# When wrinkles on a floating sheet begin to gather

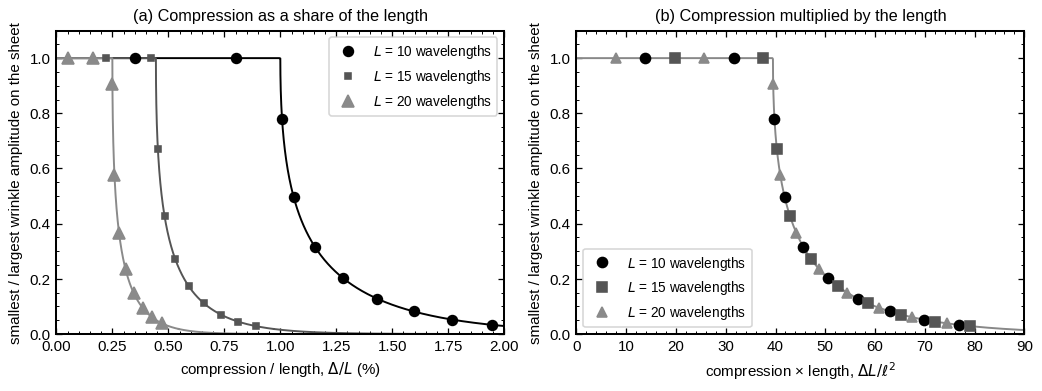

The figure has two panels with the same vertical axis: the smallest wrinkle amplitude on a compressed sheet divided by the largest. A value of 1 means equally tall wrinkles everywhere. Near 0, the wrinkles are gathered in one place and the rest of the sheet is almost flat.

Three sheets are compared, with lengths $L$ of 10 wavelengths (black circles), 15 (dark grey squares) and 20 (grey triangles).

**Panel (a)** has the compression $\Delta$, the horizontal length lost, as a percentage of $L$ on its horizontal axis, from 0 to 2%. Each sheet has its own curve: a flat line at 1, a sharp corner, then a steep but continuous fall that eases into a long tail. The 20-wavelength sheet turns its corner first, at 0.25%. The 15-wavelength sheet follows, and the 10-wavelength sheet holds out until 1%.

**Panel (b)** shows the same states against compression *multiplied* by length, $\Delta L/\ell^2$, from 0 to 90. Here $\ell$ is the length set by the balance of bending stiffness and liquid weight; one wavelength is $2\pi\ell$. Circles, squares and triangles now interleave along a single curve, with one corner just short of 40.

**What it means**

Many people expect buckling patterns to change at a critical strain, the same for long and short samples. Panel (a) contradicts this. Follow a vertical line at 0.5%: the shortest sheet is still uniformly wrinkled, the middle one has a ratio of a little over a third, and the longest is nearly flat at its calmest point.

Even the absolute compression needed is smaller for a longer sheet. At the corners it is 1% of 10 wavelengths, or 0.1 wavelength, against 0.25% of 20 wavelengths, or 0.05. Doubling the length halves the shortening required.

The reason is a competition between two energies. Wrinkles soften as they grow, so concentrating them saves energy, but varying their height along the sheet costs energy. A longer sheet allows a gentler variation, and so a smaller cost. The balance tips at $\Delta L = 4\pi^2\ell^2$, which is one wavelength squared. For a sheet $n$ wavelengths long, the critical strain is therefore $1/n^2$. For the middle sheet this gives $1/225 \approx 0.44\%$, where its corner lies.

The curves come from a small-compression theory of an inextensible sheet on deep liquid, with periodic ends (the pattern repeats after each length $L$). The collapse onto one curve belongs to that limit; deep folds need the full bending equations. Within it, a strain alone cannot tell you whether the wrinkles stay uniform: you also need the length of the sheet.